\section*{PNO response terms and state-specific PNOs}

Pair natural orbitals (PNOs) are the eigenvectors of a pair density, and a truncated virtual space keeps those with the largest eigenvalues. The kept space moves when the Hamiltonian changes, which adds a response term to the derivative of the energy. This entry gives that term, together with the truncation error of PNOs built for one excited state in CIS(D), that is, configuration interaction with singles (CIS) corrected to second order for double excitations.

\subsection*{Definitions and premises}

The reference is a real closed-shell Hartree--Fock determinant with canonical occupied orbitals $i,j$, with $m$ canonical virtual orbitals $a,b$, and with orbital energies $e$. The excited state is a normalised singlet CIS state of excitation energy $\omega$.

A pair is a choice $i\le j$ with singlet or, for $i<j$, triplet coupling of the two holes. Its doubly excited configurations of total spin zero are orthonormal and are labelled by $a\le b$ for a singlet pair and by $a<b$ for a triplet pair. Their coefficients are stored in a pair matrix $X$, symmetric in the first case and antisymmetric in the second: $X_{aa}$ is the coefficient itself, and $X_{ab}=\pm X_{ba}$ is the coefficient divided by $\sqrt2$ for $a<b$. The overlap is then $\langle X,Y\rangle=\operatorname{tr}(X^{T}Y)$, with $\|X\|^2=\langle X,X\rangle$. The pair label $ij$ is dropped from all matrices.

Let $u$ be the pair matrix of Hamiltonian matrix elements between these configurations and the CIS state, and let $f$ be the virtual block of the Fock matrix. Define
\begin{equation}
\Delta_{ab}=e_a+e_b-e_i-e_j,\qquad
B=f-\tfrac12(e_i+e_j+\omega)\mathbf 1,\qquad
\mathcal A X=BX+XB .
\end{equation}
The operator $\mathcal A$ is symmetric in this scalar product, and its eigenvalues are $\Delta_{ab}-\omega$. We assume that none of them vanishes. The smallest and largest doubles gaps of the pair are $\Delta_{\min}$ and $\Delta_{\max}$. The amplitudes $R$ and the pair energy $\varepsilon$ are
\begin{equation}\label{eq:amp}
\mathcal A R=-u,\qquad
R_{ab}=\frac{u_{ab}}{\omega-\Delta_{ab}},\qquad
\varepsilon=\langle u,R\rangle=\sum_{ab}\frac{u_{ab}^2}{\omega-\Delta_{ab}} .
\end{equation}
The CIS(D) excitation energy is the sum of $\omega$, of all pair energies, and of a term built from the CIS coefficients and the ground-state first-order amplitudes. That last term does not contain $R$; it and $\omega$ are left untruncated.

The pair density and its PNOs are defined by
\begin{equation}
D=RR^{T},\qquad D\,d_s=n_s d_s,\qquad n_1\ge\dots\ge n_m\ge0 .
\end{equation}
They are state-specific because $u$ and $\omega$ belong to one state. The first $k$ PNOs are kept and carry the index $p$; the others are discarded and carry the index $q$; $s$ and $t$ run over both sets. Matrix elements with these four indices refer to the PNO basis. The projector on the kept space is $P$, and $Q=\mathbf 1-P$. We assume a gap at the cut, $n_k>n_{k+1}$, and write $w=\sum_q n_q$ for the discarded occupation.

The truncated amplitudes $T$ and the truncated pair energy obey
\begin{equation}\label{eq:trunc}
T=PTP,\qquad P(u+\mathcal A T)P=0,\qquad \tilde\varepsilon=\langle u,T\rangle .
\end{equation}
We assume that these linear equations have a unique solution. For $\omega<\Delta_{\min}$ this follows because $\mathcal A$, and hence its restriction to the kept pair matrices, is positive definite.

A prime denotes the derivative with respect to a parameter $x$, such as a nuclear coordinate or a field, at fixed $k$. Matrices are differentiated in an orthonormal basis of the virtual space that follows $x$ smoothly, and $u$ and $B$ are assumed continuously differentiable. Their derivatives include the changes of the Hartree--Fock orbitals, of the CIS vector and of $\omega$. Equation~\eqref{eq:amp} then gives
\begin{equation}
\mathcal A R'=-u'-\mathcal A'R,\qquad D'=R'R^{T}+R\,(R')^{T}.
\end{equation}
Rotations across the cut are written
\begin{equation}\label{eq:rot}
d_s(\kappa)=\sum_t d_t\,(\exp K)_{ts},\qquad K_{qp}=-K_{pq}=\kappa_{qp},
\end{equation}
with all other elements of $K$ zero. Finally, $E$ is a differentiable energy that depends on $x$ and, through $P$ alone, on the PNOs. Its derivative at fixed $P$ is $\partial_xE$, and $g_{qp}=\partial E/\partial\kappa_{qp}$ at $\kappa=0$.

\subsection*{Statement}

\textbf{1. Response.} Let $d_p(x)$ be a smooth orthonormal basis of the kept space that coincides with the PNOs at the point considered. The condition $D_{qp}=0$ fixes the rotations $U_{qp}=d_q^{T}d_p'$ and the multipliers $z_{qp}$:
\begin{equation}\label{eq:Uz}
U_{qp}=\frac{D'_{qp}}{n_p-n_q},\qquad
z_{qp}=\frac{g_{qp}}{n_p-n_q},
\end{equation}
\begin{equation}\label{eq:grad}
\frac{dE}{dx}=\partial_xE+\sum_{qp}z_{qp}D'_{qp}.
\end{equation}
With several truncated pairs, each adds a sum of this form. A multiplier diverges when $n_p$ and $n_q$ meet across the cut while $g_{qp}$ stays away from zero. Equal occupations within either set cause no singularity.

\textbf{2. Truncation error.} In the state-specific PNOs the truncated amplitudes are $T=PRP$, with $\|R-T\|^2=w$, and
\begin{equation}\label{eq:err}
\tilde\varepsilon-\varepsilon=\sum_q n_q\,(2f_{qq}-e_i-e_j-\omega),
\end{equation}
\begin{equation}\label{eq:bound}
(\Delta_{\min}-\omega)\,w\;\le\;\tilde\varepsilon-\varepsilon\;\le\;(\Delta_{\max}-\omega)\,w .
\end{equation}
The error is thus quadratic in the discarded amplitudes, whether $\omega$ lies below or above $\Delta_{\min}$. If $\omega<\Delta_{\min}$, then $\tilde\varepsilon\ge\varepsilon$ for every coupling $u$. For a singlet pair this condition is also necessary: if $\omega>\Delta_{\min}$, there are couplings with $\tilde\varepsilon<\varepsilon$. When $\omega$ lies below the lowest doubles gap of all truncated pairs, the truncated CIS(D) excitation energy is an upper bound to the untruncated one.

\textbf{3. Derivative of the pair energy.} For $E=\tilde\varepsilon$ the ingredients of Eq.~\eqref{eq:grad} are
\begin{equation}\label{eq:g}
\partial_x\tilde\varepsilon=2\langle u',T\rangle+\langle T,\mathcal A'T\rangle,\qquad
g_{qp}=-4\,(RfR^{T})_{qp}.
\end{equation}

\subsection*{First derivation: stationary functionals}

\paragraph{Response.} Work in the PNO basis of the point considered, and let $x$ move away from it by $\delta x$. The rotated orbitals~\eqref{eq:rot} separate the density into a kept and a discarded block if the constraints
\begin{equation}
c_{qp}(x,\kappa)=\bigl[\exp(-K)\,D(x)\exp K\bigr]_{qp}=0
\end{equation}
hold. To first order the matrix in brackets is $D+D'\delta x+DK-KD$, so that
\begin{equation}\label{eq:lin}
c_{qp}=D'_{qp}\,\delta x+(n_q-n_p)\,\kappa_{qp}+\dots
\end{equation}
The Jacobian of the constraints with respect to $\kappa$ is diagonal, with entries $n_q-n_p$, and the gap makes it invertible. By the implicit function theorem there is a unique differentiable solution $\kappa(x)$ near zero. Eigenvalues are continuous in $x$, so the kept block continues to hold the $k$ largest occupations. Setting Eq.~\eqref{eq:lin} to zero gives $U_{qp}=\kappa'_{qp}$ as stated in Eq.~\eqref{eq:Uz}.

Now form the Lagrangian
\begin{equation}
L(x,\kappa,z)=E(x,\kappa)+\sum_{qp}z_{qp}\,c_{qp}(x,\kappa),
\end{equation}
which equals $E$ along $\kappa(x)$ for any $z$. Choose $z$ to make it stationary in $\kappa$:
\begin{equation}
\frac{\partial L}{\partial\kappa_{qp}}=g_{qp}+z_{qp}(n_q-n_p)=0 .
\end{equation}
This is the second formula of Eq.~\eqref{eq:Uz}. The total derivative of $L$ now reduces to its partial derivative with respect to $x$, which is Eq.~\eqref{eq:grad}. The constraints of one pair contain no rotation of another pair, so the contributions of different pairs add.

\paragraph{Truncation error.} Introduce the Hylleraas functional
\begin{equation}
J[X]=2\langle u,X\rangle+\langle X,\mathcal A X\rangle .
\end{equation}
Its variation is $2\langle u+\mathcal AX,\delta X\rangle$, so stationarity among the kept matrices $X=PXP$ is Eq.~\eqref{eq:trunc}. At that point $\langle T,\mathcal AT\rangle=-\langle u,T\rangle$, and hence $J[T]=\tilde\varepsilon$. Inserting $u=-\mathcal AR$ and completing the square gives, for any pair matrix,
\begin{equation}\label{eq:square}
J[X]=\varepsilon+\langle X-R,\mathcal A(X-R)\rangle .
\end{equation}

Since $R^T=\pm R$, the density $D=\pm R^2$ commutes with $R$. In the PNO basis this reads $(n_s-n_t)R_{st}=0$, and the gap forces $R_{qp}=R_{pq}=0$. Therefore $R=R_P+R_Q$, with $R_P=PRP$ and $R_Q=QRQ$. For a kept $X$ put $Y=X-R_P$, which is also kept. The cross term $\langle Y,\mathcal AR_Q\rangle$ vanishes, because $P(BR_Q+R_QB)P=0$. Equation~\eqref{eq:square} becomes
\begin{equation}
J[X]=\varepsilon+\langle Y,\mathcal AY\rangle+\langle R_Q,\mathcal AR_Q\rangle .
\end{equation}
This is stationary at $Y=0$, so $T=R_P$. Using $R_QR_Q^T=R_Q^TR_Q=\sum_q n_qd_qd_q^T$, we obtain $\|R_Q\|^2=w$ and
\begin{equation}
\tilde\varepsilon-\varepsilon=\langle R_Q,\mathcal AR_Q\rangle=2\sum_q n_qB_{qq},
\end{equation}
which is Eq.~\eqref{eq:err}. A Rayleigh quotient of $\mathcal A$ lies between its extreme eigenvalues, which proves Eq.~\eqref{eq:bound}.

For the converse, take a singlet pair and let $R$ be diagonal in the canonical orbitals. Give it a nonzero entry on the lowest virtual orbital, entries of larger modulus on $k$ others, and zeros elsewhere. The coupling $u=-\mathcal AR$ produces these amplitudes. Then $R_Q$ is an eigenvector of $\mathcal A$ with eigenvalue $\Delta_{\min}-\omega$, and the error $(\Delta_{\min}-\omega)w$ is negative for $\omega>\Delta_{\min}$.

Equation~\eqref{eq:square} also covers any other space of $k$ orbitals. Its pair matrices have rank at most $k$, so the Eckart--Young theorem gives $\|X-R\|^2\ge w$. For $\omega<\Delta_{\min}$, no such space has an error below $(\Delta_{\min}-\omega)w$. The error of the state-specific PNOs is therefore at most $(\Delta_{\max}-\omega)/(\Delta_{\min}-\omega)$ times the smallest error attainable with $k$ orbitals.

\paragraph{Derivative of the pair energy.} Because $J$ is stationary, the amplitudes in the kept basis may be held fixed in a first derivative. Differentiating $u$ and $\mathcal A$ in $J[T]$ gives the first formula of Eq.~\eqref{eq:g}. A rotation changes $T$ into $\exp(K)\,T\exp(-K)$. With the residual $\rho=u+\mathcal AT=-\mathcal AR_Q$,
\begin{equation}
\delta\tilde\varepsilon=2\langle\rho,KT-TK\rangle=4\langle\rho T^{T},K\rangle .
\end{equation}
The two terms are equal because $K$ is antisymmetric and $\rho$ and $T$ have the same symmetry under transposition. Since $R_QR_P^T=0$,
\begin{equation}
\rho T^{T}=-(BR_Q+R_QB)R_P^{T}=-R_Q\,f\,R_P^{T}.
\end{equation}
This matrix is confined to the $qp$ block, where it equals $-RfR^T$. The coefficient of $\kappa_{qp}$ is the second formula of Eq.~\eqref{eq:g}.

\subsection*{Second derivation: resolvent and projected equations}

\paragraph{Response.} Let a contour $C$ in the complex plane run once counterclockwise around the kept occupations and leave the discarded ones outside. The spectral theorem gives
\begin{equation}\label{eq:riesz}
P=\frac{1}{2\pi\mathrm i}\oint_C G(\zeta)\,d\zeta,\qquad G(\zeta)=(\zeta\mathbf 1-D)^{-1}.
\end{equation}
Because of the gap, one contour serves for all nearby $x$. Differentiating $(\zeta\mathbf 1-D)G=\mathbf 1$ gives $G'=GD'G$, and so
\begin{equation}
P'_{st}=\frac{D'_{st}}{2\pi\mathrm i}\oint_C\frac{d\zeta}{(\zeta-n_s)(\zeta-n_t)} .
\end{equation}
If both occupations lie outside $C$, the integrand has no pole inside. If both lie inside, the two residues cancel, or they merge into a double pole of zero residue. If one lies inside, its residue remains. Hence the kept and the discarded diagonal blocks of $P'$ vanish, and
\begin{equation}\label{eq:Pprime}
P'_{qp}=P'_{pq}=\frac{D'_{qp}}{n_p-n_q}.
\end{equation}
Differentiating $P=\sum_pd_pd_p^T$ shows that $P'_{qp}=d_q^Td_p'=U_{qp}$.

The rotation~\eqref{eq:rot} changes the projector by $\delta P_{qp}=\delta P_{pq}=\kappa_{qp}$ to first order. Thus $g_{qp}$ is the derivative of $E$ along this change of $P$, and the chain rule gives
\begin{equation}
\frac{dE}{dx}=\partial_xE+\sum_{qp}g_{qp}P'_{qp}
=\partial_xE+\sum_{qp}\frac{g_{qp}}{n_p-n_q}\,D'_{qp},
\end{equation}
with one such sum for each projector on which $E$ depends. The coefficient of $D'_{qp}$ is $z_{qp}$, which proves Eqs.~\eqref{eq:Uz} and~\eqref{eq:grad}.

\paragraph{Truncation error.} The matrix $R$ commutes with $D=\pm R^2$, hence with $G(\zeta)$, and by Eq.~\eqref{eq:riesz} with $P$ and $Q$. Multiply the amplitude equation $BR+RB=-u$ by $P$ on both sides and move the projectors through $R$:
\begin{equation}
P\bigl[B\,(PRP)+(PRP)\,B\bigr]P=-PuP .
\end{equation}
So $PRP$ solves Eq.~\eqref{eq:trunc}, and by uniqueness it is $T$. The discarded part is $R-T=QR$, with $\|QR\|^2=\operatorname{tr}(QD)=w$. The energy difference follows from the linear expressions for the two energies:
\begin{equation}
\tilde\varepsilon-\varepsilon=-\langle u,QR\rangle=\langle BR+RB,QR\rangle=2\operatorname{tr}(BQD).
\end{equation}
In the PNO basis $QD$ is diagonal, and the trace is Eq.~\eqref{eq:err}. In the canonical basis $B$ is diagonal instead. There we use $QD=(QR)(QR)^T$ and the symmetry of $(QR)_{ab}^2$ in $a$ and $b$ to find
\begin{equation}
\tilde\varepsilon-\varepsilon=\sum_{ab}(\Delta_{ab}-\omega)\,(QR)_{ab}^2 .
\end{equation}
The weights $(QR)_{ab}^2$ are non-negative and add up to $w$, which proves Eq.~\eqref{eq:bound}. For a singlet pair the whole weight falls on $\Delta_{\min}$ when $R$ is diagonal and its one nonzero discarded entry belongs to the lowest virtual orbital. The error then has the sign of $\Delta_{\min}-\omega$, which proves the converse.

\paragraph{Derivative of the pair energy.} Let $P$ follow any smooth path of projectors through the PNO projector. The solution $T$ of the nonsingular system~\eqref{eq:trunc} is differentiable along it. With $\rho=u+\mathcal AT$, the conditions $T=PTP$ and $P\rho P=0$ imply $\langle T,\rho\rangle=0$ along the whole path. Differentiating this identity and $\tilde\varepsilon=\langle u,T\rangle$ gives
\begin{align}
0&=\langle T',\rho\rangle+\langle T,u'\rangle+\langle T,\mathcal A'T\rangle+\langle T,\mathcal AT'\rangle,\\
\tilde\varepsilon'&=\langle u',T\rangle+\langle\rho,T'\rangle-\langle T,\mathcal AT'\rangle,
\end{align}
where $u=\rho-\mathcal AT$ was used in the second line. Adding the lines removes $\langle T,\mathcal AT'\rangle$. From $T=PTP$ we have $T'=P'T+TP'+PT'P$, and the last term is orthogonal to $\rho$. The first two terms contribute equally because $P'$ is symmetric, so
\begin{equation}
\tilde\varepsilon'=2\langle u',T\rangle+\langle T,\mathcal A'T\rangle+4\langle\rho T^{T},P'\rangle .
\end{equation}
At the PNO projector $\rho=-(BQR+QRB)$ and $T^T=R^TP$. Since $QDP=0$, the product is $\rho T^T=-QRfR^TP$. The terms without $P'$ and the coefficient of $P'_{qp}$ are the two formulas of Eq.~\eqref{eq:g}.

\subsection*{What each route assumes}

Both routes assume differentiable data, a fixed number $k$ of kept orbitals, a gap at the cut, no vanishing $\Delta_{ab}-\omega$, and a unique truncated solution. Parts 2 and 3 rest on two further properties. The first is $R^T=\pm R$, which makes $R$ commute with $P$. The second is the form $\mathcal AX=BX+XB$, in which canonical occupied orbitals leave the pairs uncoupled. Part 1 uses neither property and holds for any continuously differentiable symmetric $D$ with a gap at the cut.

The first route uses the gap as the invertibility of the Jacobian of the constraints. It needs $E$ to be unchanged by rotations within each set, so that no constraint is imposed inside a block. It uses the symmetry of $\mathcal A$ to make the amplitude equations the stationarity conditions of $J$. Positivity of $\mathcal A$ enters when that stationary point is taken to be a minimum, as in the comparison with other orbital spaces.

The second route uses the gap as room for a contour. It needs no functional and introduces no multiplier as an unknown; the invariance of $E$ enters through writing it as a function of $P$. The symmetry of $\mathcal A$ serves to eliminate $T'$. The bound follows because the error is a sum of the terms $\Delta_{ab}-\omega$ with non-negative weights that add up to $w$.

Neither route uses the origin of $u$. With $\omega=0$ and $u$ replaced by the couplings to the reference determinant, Eq.~\eqref{eq:amp} is the second-order M{\o}ller--Plesset pair energy, and all three parts hold for ground-state PNOs.

\subsection*{Occupations that meet across the cut}

Take a singlet pair with two virtual orbitals of fixed energies $e_1<e_2$, keep one PNO, and choose the coupling so that
\begin{equation}
R=r\begin{pmatrix}1+x&\eta\\ \eta&1-x\end{pmatrix},\qquad
\lambda=\sqrt{x^2+\eta^2}<1,\qquad r\ne0,\quad\eta>0 .
\end{equation}
The eigenvalues of $R$ are $r(1\pm\lambda)$. The kept PNO is $(\cos\theta,\sin\theta)$ and the discarded one is $(-\sin\theta,\cos\theta)$, with $\cos2\theta=x/\lambda$ and $\sin2\theta=\eta/\lambda$. It follows that $n_p-n_q=4r^2\lambda$, $D'_{qp}=-2r^2\eta/\lambda$ and $f_{qp}=(e_2-e_1)\eta/(2\lambda)$. Equations~\eqref{eq:Uz} and~\eqref{eq:g} give
\begin{align}
U_{qp}&=-\frac{\eta}{2\lambda^2},\qquad
z_{qp}=-(e_2-e_1)\frac{(1-\lambda^2)\,\eta}{2\lambda^2},\\
z_{qp}D'_{qp}&=r^2(e_2-e_1)\frac{(1-\lambda^2)\,\eta^2}{\lambda^3}.
\end{align}
At $x=0$ all three diverge as $1/\eta$ when $\eta\to0$. The area under the response term stays finite:
\begin{equation}
\int_{-x_0}^{x_0}z_{qp}D'_{qp}\,dx
=2r^2(e_2-e_1)\left[\frac{x_0}{\sqrt{x_0^2+\eta^2}}-\eta^2\operatorname{arsinh}\frac{x_0}{\eta}\right]
\;\longrightarrow\;2r^2(e_2-e_1).
\end{equation}
The energy therefore develops a step. Equation~\eqref{eq:err} gives the same step directly at $\eta=0$. Orbital 1 is discarded for $x<0$ and orbital 2 for $x>0$, so the error jumps from $r^2(\Delta_{11}-\omega)$ to $r^2(\Delta_{22}-\omega)$ while $\varepsilon$ is continuous.

The response term $z_{qp}D'_{qp}$, in units of $r^2(e_2-e_1)$, is plotted against $x$ for three fixed values of $\eta$. It peaks at $x=0$, where the two occupations come closest. As $\eta$ decreases, the peak narrows and its height grows as $1/\eta$, while the area under it approaches the step $2r^2(e_2-e_1)$ of the energy.

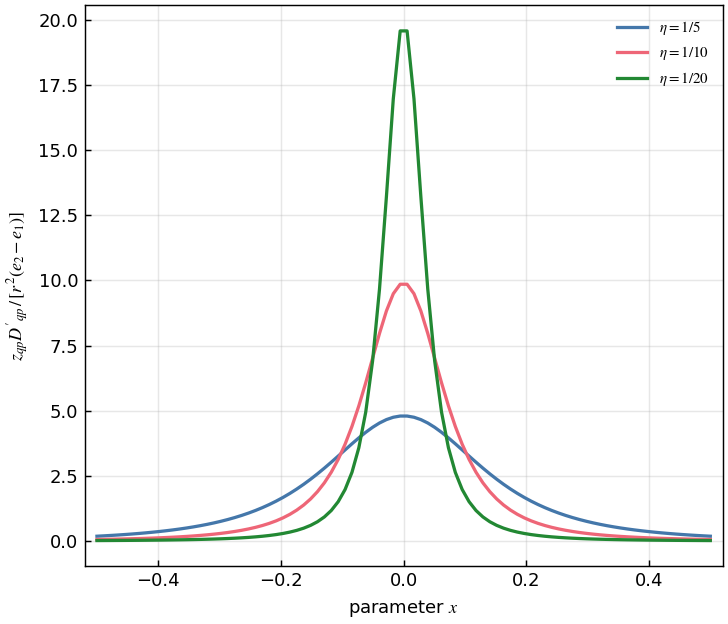

\subsection*{A model $\pi\to\pi^*$ excitation}

Consider a model of an asymmetric dimer on a semiconductor surface, with one occupied orbital $\pi$ and three virtual orbitals, the lowest being $\pi^*$. There is one pair, the singlet pair $i=j=\pi$. All parameters are assumed, and the results are those of the model. The occupied level lies at −5 eV and the virtual levels at 1, 4 and 8 eV. A dimensionless distortion $x$ changes the excitation energy and the coupling according to
\begin{equation}
\omega=\omega_0+\omega_1x,\qquad
u=u_0\begin{pmatrix}3&8&4+5x\\8&2&5\\4+5x&5&6\end{pmatrix},
\end{equation}
where $\omega_0$ is 4 eV, $\omega_1$ is −1 eV and $u_0$ is 0.1 eV. The doubles gaps run from 12 to 26 eV, so $\omega<\Delta_{\min}$ at $x=0$.

At that point the occupations are 0.0135, 0.00230 and 1.20 × 10⁻⁴, and the untruncated pair energy is -195.9 meV. Keeping two state-specific PNOs gives -193.5 meV. The error from Eq.~\eqref{eq:err} is 2.40 meV, between the limits 0.96 and 2.64 meV of Eq.~\eqref{eq:bound}. Keeping the two lowest canonical orbitals, a choice that does not depend on the state, gives the larger error of 65.5 meV.

The derivative of $\tilde\varepsilon$ at fixed $P$ is -44.38 meV per unit of $x$. The response term adds -2.48 meV, for a total of -46.86 meV. A central difference with step 0.0001, for which the PNOs are rebuilt and Eq.~\eqref{eq:trunc} is solved at each displaced point, gives -46.86 meV, in agreement with Eq.~\eqref{eq:grad}.